# Frobenius congruences and the finiteness of vector systems

## 1. Premises and conventions

Let $V=\mathbb R^n$ be Euclidean space with a chosen origin. An isometry is written in Seitz notation and acts on points as $\{g|t\}x=gx+t$, where $g$ is an orthogonal linear map and $t$ is a vector. In a product the right factor acts first. Applying two isometries in succession gives

$$\{g|t\}\{h|s\}=\{gh|t+gs\},\qquad \{g|t\}^{-1}=\{g^{-1}|-g^{-1}t\}. \tag{1}$$

A **space group** $G$ is a group of isometries whose pure translations $\{I|l\}$ form a lattice $L$, the set of all integer combinations of $n$ linearly independent vectors. The lattice contains every pure translation of $G$, so a basis of $L$ is primitive.

The **point group** $P$ is the set of linear parts $g$ that occur in $G$. By (1), the map $\{g|t\}\mapsto g$ is a homomorphism onto $P$ whose kernel is the group of lattice translations. Thus $G/L\cong P$, and $G$ is called an extension of $L$ by $P$.

The congruence $u\equiv v$ means $u-v\in L$. The symbol $\tfrac1N L$ denotes the finer lattice of all vectors $l/N$ with $l\in L$.

> **Predict.** Conjugate a lattice translation by an element of $G$. What does the result say about $P$?

**Answer.** Equation (1) gives

$$\{g|t\}\{I|l\}\{g|t\}^{-1}=\{I|gl\}.$$

This is a pure translation in $G$, so $gl\in L$. The same holds for $g^{-1}$, and therefore $gL=L$. A congruence may consequently be multiplied by any $g\in P$.

Each $g$ also sends every basis vector of $L$ to a lattice vector of the same length. A ball contains finitely many lattice vectors, and a linear map is fixed by its values on a basis. Hence $P$ is finite. Write $N=|P|$ for its order.

From here on $P$ and $L$ are fixed, and the problem is to classify the space groups that have this point group and this lattice.

## 2. The Frobenius congruences

For each $g\in P$ choose one operation $\{g|w(g)\}$ of $G$. The function $w:P\to V$ is called a **vector system** of $G$.

If $\{g|t\}$ and $\{g|s\}$ both belong to $G$, so does $\{g|t\}\{g|s\}^{-1}=\{I|t-s\}$, which means $t\equiv s$. Conversely, multiplying $\{g|w(g)\}$ on the left by a lattice translation adds that lattice vector to $w(g)$. The elements of $G$ are therefore

$$\{g|w(g)+l\},\qquad g\in P,\quad l\in L. \tag{2}$$

Two vector systems describe the same group if and only if their values are congruent for every $g$.

> **Predict.** The product of the chosen operations for $g$ and $h$ has linear part $gh$. Must its translation part equal $w(gh)$?

**Answer.** By (1) its translation part is $w(g)+g\,w(h)$. By (2) this may differ from $w(gh)$ by a lattice vector. The condition is

$$w(gh)\equiv w(g)+g\,w(h)\qquad\text{for all }g,h\in P. \tag{3}$$

These are the **Frobenius congruences**. Giving the lattice vector a name turns them into equations:

$$\ell(g,h)=w(g)+g\,w(h)-w(gh)\in L. \tag{4}$$

> **Predict.** Take any function $w$ that satisfies (3). Is the set (2) a space group with lattice $L$, or is a further condition needed?

**Answer.** No further condition is needed, as four checks show.

1. Setting $g=h=I$ in (3) gives $w(I)\equiv0$. The set contains the identity, and its pure translations are those of $L$.
2. The product of $\{g|w(g)+l\}$ and $\{h|w(h)+l'\}$ has translation part $w(gh)+\ell(g,h)+l+gl'$. The last three terms lie in $L$, so the set is closed under multiplication.
3. Setting $h=g^{-1}$ in (3) and multiplying by $g^{-1}$ gives $w(g^{-1})\equiv-g^{-1}w(g)$. By (1), the set contains the inverse of each of its elements.
4. Composition of maps is associative.

Space groups with the given $P$ and $L$ thus correspond one to one to solutions of (3), read as functions from $P$ to the quotient $V/L$.

## 3. Moving the origin

Place a new origin at the point $p$, keeping the directions of the axes. A point with old position vector $x$ has the new position vector $x'=x-p$.

> **Predict.** What is the translation part of $\{g|w(g)\}$ in the new coordinates? Decide the sign before reading on.

**Answer.** The point $x'$ has old position $x'+p$. Its image has old position $g(x'+p)+w(g)$, and subtracting $p$ returns to the new coordinates. The linear part is unchanged, and the translation part becomes

$$w'(g)=w(g)+(g-I)p. \tag{5}$$

Equivalently, each operation is conjugated to $\{I|-p\}\{g|w(g)\}\{I|p\}$.

The added function $b_p(g)=(g-I)p$ itself solves (3), because

$$(gh-I)p=(g-I)p+g(h-I)p.$$

Two space groups with the same $P$ and $L$ will be called **equivalent** when their vector systems are related by (5), modulo $L$, for some $p$. Under this convention the linear parts and the lattice vectors keep their labels: a rotation or a change of lattice basis is not counted as an equivalence.

## 4. The group of classes

The congruences (3) are additive in $w$: the sum and the difference of two solutions are solutions. The solutions, taken modulo $L$, therefore form an abelian group $Z^1$, whose elements are called cocycles. Since $b_p+b_q=b_{p+q}$ and $b_{-p}=-b_p$, the functions $b_p$ form a subgroup $B^1$, whose elements are called coboundaries. The quotient

$$H^1(P,V/L)=Z^1/B^1 \tag{6}$$

is the first cohomology group of $P$ with coefficients in $V/L$. By (5), two space groups are equivalent if and only if their vector systems have the same class $[w]$ in this quotient.

A space group is called **symmorphic** if there is a point $p$ such that every $g\in P$ is the linear part of an operation of $G$ that leaves $p$ fixed.

> **Predict.** Which class contains the symmorphic groups?

**Answer.** The operation $\{g|w(g)+l\}$ fixes $p$ when $gp+w(g)+l=p$. A suitable $l\in L$ exists if and only if

$$w(g)+(g-I)p\equiv0.$$

This holds for all $g$ if and only if $w\equiv b_{-p}$. The symmorphic groups therefore make up the **zero class**. With the origin at $p$, all their $w(g)$ can be chosen to vanish. Since $w=0$ solves (3), each pair $P,L$ has one symmorphic group up to equivalence.

## 5. Averaging over the point group

Fix actual vectors $w(g)\in V$, so that (4) is an equation between vectors, and form their sum

$$S=\sum_{h\in P}w(h).$$

> **Predict.** Hold $g$ fixed and sum (4) over all $h\in P$. What happens to each of the three terms?

**Answer.** The term $w(g)$ does not depend on $h$ and gives $Nw(g)$. The term $g\,w(h)$ gives $gS$ by linearity. As $h$ runs through $P$, the product $gh$ also runs through $P$ once, so the terms $w(gh)$ add up to $S$. Hence

$$Nw(g)+(g-I)S=\sum_{h\in P}\ell(g,h)\in L. \tag{7}$$

Modulo $L$, this says $Nw\equiv b_{-S}$. The $N$-fold multiple of any cocycle is a coboundary:

$$N[w]=0\qquad\text{for every }[w]\in H^1(P,V/L). \tag{8}$$

The order of the point group annihilates the cohomology group, and so the order of every class divides $N$.

> **Predict.** Divide (7) by $N$ and compare with (5). Does this prove that every space group is symmorphic?

**Answer.** It does not, because division by $N$ takes a vector of $L$ into $\tfrac1N L$, where it need not belong to $L$. What the division gives is a particular origin,

$$p=\frac SN=\frac1N\sum_{h\in P}w(h), \tag{9}$$

at which the vector system is

$$w'(g)=w(g)+(g-I)p=\frac1N\sum_{h\in P}\ell(g,h)\in\tfrac1N L. \tag{10}$$

The same $p$ serves for every $g$. With this origin, all components of all translation parts in a basis of $L$ are integer multiples of $1/N$.

Since $w(h)$ is the image of the old origin under $\{h|w(h)\}$, the point $p$ is the centroid of $N$ images of the old origin. Another choice of the vectors $w(h)$ changes $S$ by a lattice vector and moves $p$ by a vector of $\tfrac1N L$. Equation (10) holds for each such choice.

> **Predict.** Suppose an isomorphism between two space groups preserves each lattice translation and each linear part. Can it be anything other than an origin shift?

**Answer.** Write it as $\{g|t\}\mapsto\{g|t+d\}$. It commutes with multiplication by lattice translations, so $d$ is the same for all operations with linear part $g$ and can be written $d(g)$. Preservation of the product (1) requires

$$d(gh)=d(g)+g\,d(h),$$

now as an equation, with no lattice vector left over. Summing over $h$ as before gives $d(g)=(g-I)p$ with $p=-\frac1N\sum_h d(h)$. The isomorphism is an origin shift. Thus (6) also classifies the space groups as extensions of $L$ by $P$, up to isomorphisms that preserve $L$ and $P$ element by element.

## 6. Finiteness

> **Predict.** Which statement proves that there are finitely many classes, (8) or (10)?

**Answer.** Equation (8) alone is insufficient: the infinite sequences of zeros and ones, added modulo 2, form an infinite group annihilated by 2. Equation (10) supplies a count.

Every class has a representative with values in $\tfrac1N L$. Modulo $L$, each of the $n$ components of such a value is one of $0,1/N,\dots,(N-1)/N$, which leaves $N^n$ possibilities for each $w(g)$.

Let $P$ be generated by $r$ elements. Every element of the finite group $P$ is a product of these generators, so repeated use of (3) determines $w$ modulo $L$ from its $r$ values on them. Therefore

$$|H^1(P,V/L)|\le N^{nr}. \tag{11}$$

**Result.** Let $L$ be a lattice of rank $n$ in $\mathbb R^n$, and let $P$ be a group of orthogonal maps that preserve $L$, of order $N$. The space groups with lattice $L$ and point group $P$ are classified, up to origin shifts, by $H^1(P,V/L)$. This group is finite and is annihilated by $N$. Every such space group has an origin at which all translation parts lie in $\tfrac1N L$, and the zero class is the symmorphic group.

## 7. Solving the congruences for 6/mmm

Take the primitive hexagonal lattice. Its basis vectors $a_1,a_2$ have length $a$ and enclose the angle $2\pi/3$. The vector $a_3$ is perpendicular to both and has length $c$, with $c>a$. Triples $(x,y,z)$ denote components in this basis, so $L$ consists of the integer triples.

The six shortest lattice vectors form a regular hexagon in the basal plane. An orthogonal map that preserves $L$ must act as one of the 12 symmetries of this hexagon and send $a_3$ to $\pm a_3$. All these combinations preserve $L$. They form the point group $6/mmm$, with $N=24$.

As generators take the sixfold rotation $R$, the reflection $M$ that exchanges $a_1$ and $a_2$, and the inversion $J$:

$$R=\begin{pmatrix}1&-1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad M=\begin{pmatrix}0&1&0\\1&0&0\\0&0&1\end{pmatrix},\qquad J=-I.$$

They satisfy $R^6=M^2=J^2=I$ and $RMR=M$, and $J$ commutes with every element. Each element has a unique form $g=R^kM^mJ^j$, with $k$ taken modulo 6 and $m,j$ modulo 2. With $n=r=3$, the bound (11) allows at most 2.64 × 10¹² classes.

> **Predict.** Which origin simplifies $w(J)$, and what does $gJ=Jg$ then imply?

**Answer.** By (5), a shift changes $w(J)$ by $-2p$, so $p=w(J)/2$ makes it zero. Applying (3) to the two sides of $gJ=Jg$ then gives $w(g)\equiv-w(g)$. All translation parts now lie in $\tfrac12L$. Further shifts with $p\in\tfrac12L$ preserve both this property and $w(J)\equiv0$.

> **Predict.** Can these further shifts remove the basal components of $w(R)$ and $w(M)$?

**Answer.** The basal block of $R-I$ and its inverse are

$$D=\begin{pmatrix}0&-1\\1&-1\end{pmatrix},\qquad D^{-1}=\begin{pmatrix}-1&1\\-1&0\end{pmatrix}.$$

Both have integer entries. With $\parallel$ marking the first two components, the basal shift

$$p_\parallel=-D^{-1}w_\parallel(R) \tag{12}$$

lies in $\tfrac12L$ and cancels $w_\parallel(R)$. This leaves $w(R)\equiv(0,0,\alpha/2)$, with $\alpha=0$ or $1$.

Next apply (3) twice to $RMR=M$:

$$w(R)+R\,w(M)+RM\,w(R)\equiv w(M).$$

Both $R$ and $M$ fix $a_3$, so the first and third terms add up to $2w(R)\equiv0$. It follows that $D\,w_\parallel(M)$ has integer components, and multiplication by $D^{-1}$ shows that $w_\parallel(M)$ does too. Hence $w(M)\equiv(0,0,\beta/2)$, with $\beta=0$ or $1$. There are at most four classes.

> **Predict.** Do all four pairs $(\alpha,\beta)$ occur, and are they inequivalent?

**Answer.** Define

$$w(R^kM^mJ^j)=\left(0,\,0,\,\tfrac12(\alpha k+\beta m)\right). \tag{13}$$

The relations among the generators give the multiplication rule

$$(R^kM^mJ^j)(R^{k'}M^{m'}J^{j'})=R^{k+(-1)^mk'}M^{m+m'}J^{j+j'}.$$

The parities of the exponents therefore add, so (13) obeys $w(gh)\equiv w(g)+w(h)$. Every $g$ sends $a_3/2$ to $\pm a_3/2$, and these two vectors are congruent, so $g\,w(h)\equiv w(h)$. Thus (13) satisfies (3) for all four pairs.

The third rows of $R-I$ and $M-I$ vanish. By (5), no origin shift changes the third component of $w(R)$ or of $w(M)$, and the four classes are distinct. The labels add modulo 2, so

$$H^1(6/mmm,V/L)\cong\mathbb Z_2\times\mathbb Z_2. \tag{14}$$

The table names the classes by their Hermann–Mauguin symbols. Here $6_3$ denotes a sixfold screw rotation with translation $a_3/2$. The last two letters refer to the operations with linear parts $RM$ and $M$, with $m$ for a reflection and $c$ for a glide reflection with translation $a_3/2$.

| $(\alpha,\beta)$ | $R$ | $RM$ | $M$ | Symbol |
|---|---|---|---|---|
| $(0,0)$ | rotation | reflection | reflection | $P6/mmm$ |
| $(0,1)$ | rotation | glide | glide | $P6/mcc$ |
| $(1,0)$ | screw | glide | reflection | $P6_3/mcm$ |
| $(1,1)$ | screw | reflection | glide | $P6_3/mmc$ |

## 8. Numerical illustration: two structures on one lattice

Let $u=(\tfrac13,\tfrac23,\tfrac12)$, and define two model structures, each repeated by $L$:

- a hexagonal close-packed model of a wiring metal, with identical atoms at $q$ and $q+u$;
- a model compound $XY_2$, with $X$ at $q$ and $Y$ at $q\pm u$, so that triangular $X$ layers alternate with honeycomb $Y$ layers.

Both have an assumed lattice parameter $a$ = 0.3 nm. Close packing of the metal means that $u$ has length $a$. From $a^2/3+c^2/4=a^2$ follows $c=\sqrt{8/3}\,a$ = 0.490 nm, which is used for both models. The offset from the origin is given as $q$ = (0.11, 0.27, 0.05).

In the compound, the $X$ atoms form a single copy of $L$, so its translation lattice is $L$. A translation of the metal must carry the atom at $q$ onto an atom, so it is congruent to $0$ or $u$. The second choice would carry $q+u$ to the empty position $q+2u$. The metal therefore has translation lattice $L$ as well.

> **Predict.** Work out how the generators act on $u$ modulo $L$. What vector system does each structure have?

**Answer.** Direct multiplication gives

$$Ru+u=(0,1,1),\qquad Mu+u=(1,1,1),\qquad Ju+u=0.$$

Each generator sends $u$ to $-u$ modulo $L$. Put $\epsilon(g)=0$ when $k+m+j$ is even and $\epsilon(g)=1$ when it is odd. Then $gu\equiv u$ for the 12 even elements and $gu\equiv-u$ for the 12 odd ones.

In the compound, the operation with $w(g)=q-gq$ fixes the $X$ atom at $q$ and either preserves or exchanges the two $Y$ sublattices. All 24 linear parts occur, and $w=b_{-q}$. The compound belongs to the zero class, $P6/mmm$.

In the metal, take

$$w(g)=\epsilon(g)\,u+q-gq. \tag{15}$$

An even element preserves each of the two sublattices. An odd element sends $q$ to $q+u$, and sends $q+u$ to $q+u+gu\equiv q$. Again all 24 linear parts occur. On the generators, (15) has these values:

| Vector | $x$ | $y$ | $z$ |
|---|---|---|---|
| $w(R)$ | 0.603 | 0.827 | 0.500 |
| $w(M)$ | 0.173 | 0.827 | 0.500 |
| $w(J)$ | 0.553 | 1.207 | 0.600 |

The first component of $24\,w(R)$ is 14.48, which is not an integer. At this origin the vector system does not lie in $\tfrac1{24}L$.

> **Predict.** Where does the average (9) put the origin of the metal, and which class results?

**Answer.** The elements of $P$ occur in pairs $g$ and $Jg=-g$, so the terms $gq$ cancel in the sum of (15). This gives $S=24q+12u$ and $p=q+u/2$. Numerically, $p$ = (0.277, 0.603, 0.300). This is the midpoint between two touching atoms, 0.150 nm from each.

For an odd element, (5) now gives $w'(g)=u+\tfrac12(g-I)u=\tfrac12(u+gu)$, so

$$w'(R)=(0,\tfrac12,\tfrac12),\qquad w'(M)=(\tfrac12,\tfrac12,\tfrac12),\qquad w'(J)=0.$$

These vectors lie in $\tfrac1{24}L$, as (10) requires. The sum in (10) gives the same values: for odd $g$, inserting (15) in (4) yields $\ell(g,h)=u+gu$ for the 12 odd $h$ and zero for the 12 even $h$.

The shift (5) to the averaged origin can be followed continuously: the figure shows the three components of $w'(R)=w(R)+\lambda(R-I)p$ for the metal as the origin moves to $\lambda p$, with $p=q+u/2$ and $q$ = (0.11, 0.27, 0.05) held fixed. The basal components fall linearly from 0.603 and 0.827 at the old origin to $0$ and $\tfrac12$ at $\lambda=1$, both multiples of $\tfrac1{24}$. The axial component stays at $\tfrac12$ throughout, because the third row of $R-I$ vanishes.

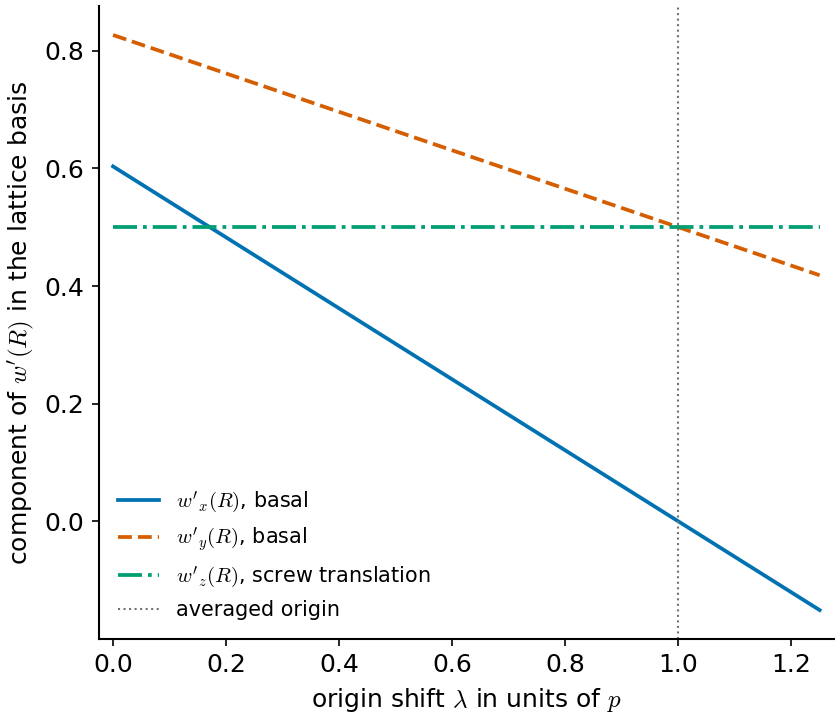

The further shift (12) is $(-\tfrac12,0,0)$. It produces

$$w''(R)\equiv w''(M)\equiv(0,0,\tfrac12),\qquad w''(J)\equiv0.$$

The metal therefore has $(\alpha,\beta)=(1,1)$ and the space group $P6_3/mmc$, a class of order 2 in (14). The two models share their lattice and their point group but lie in different classes. The vector system of the compound vanishes modulo $L$ when the origin is moved to $q$, whereas the sixfold screw rotation of the metal keeps its axial translation $c/2$ = 0.245 nm at every origin.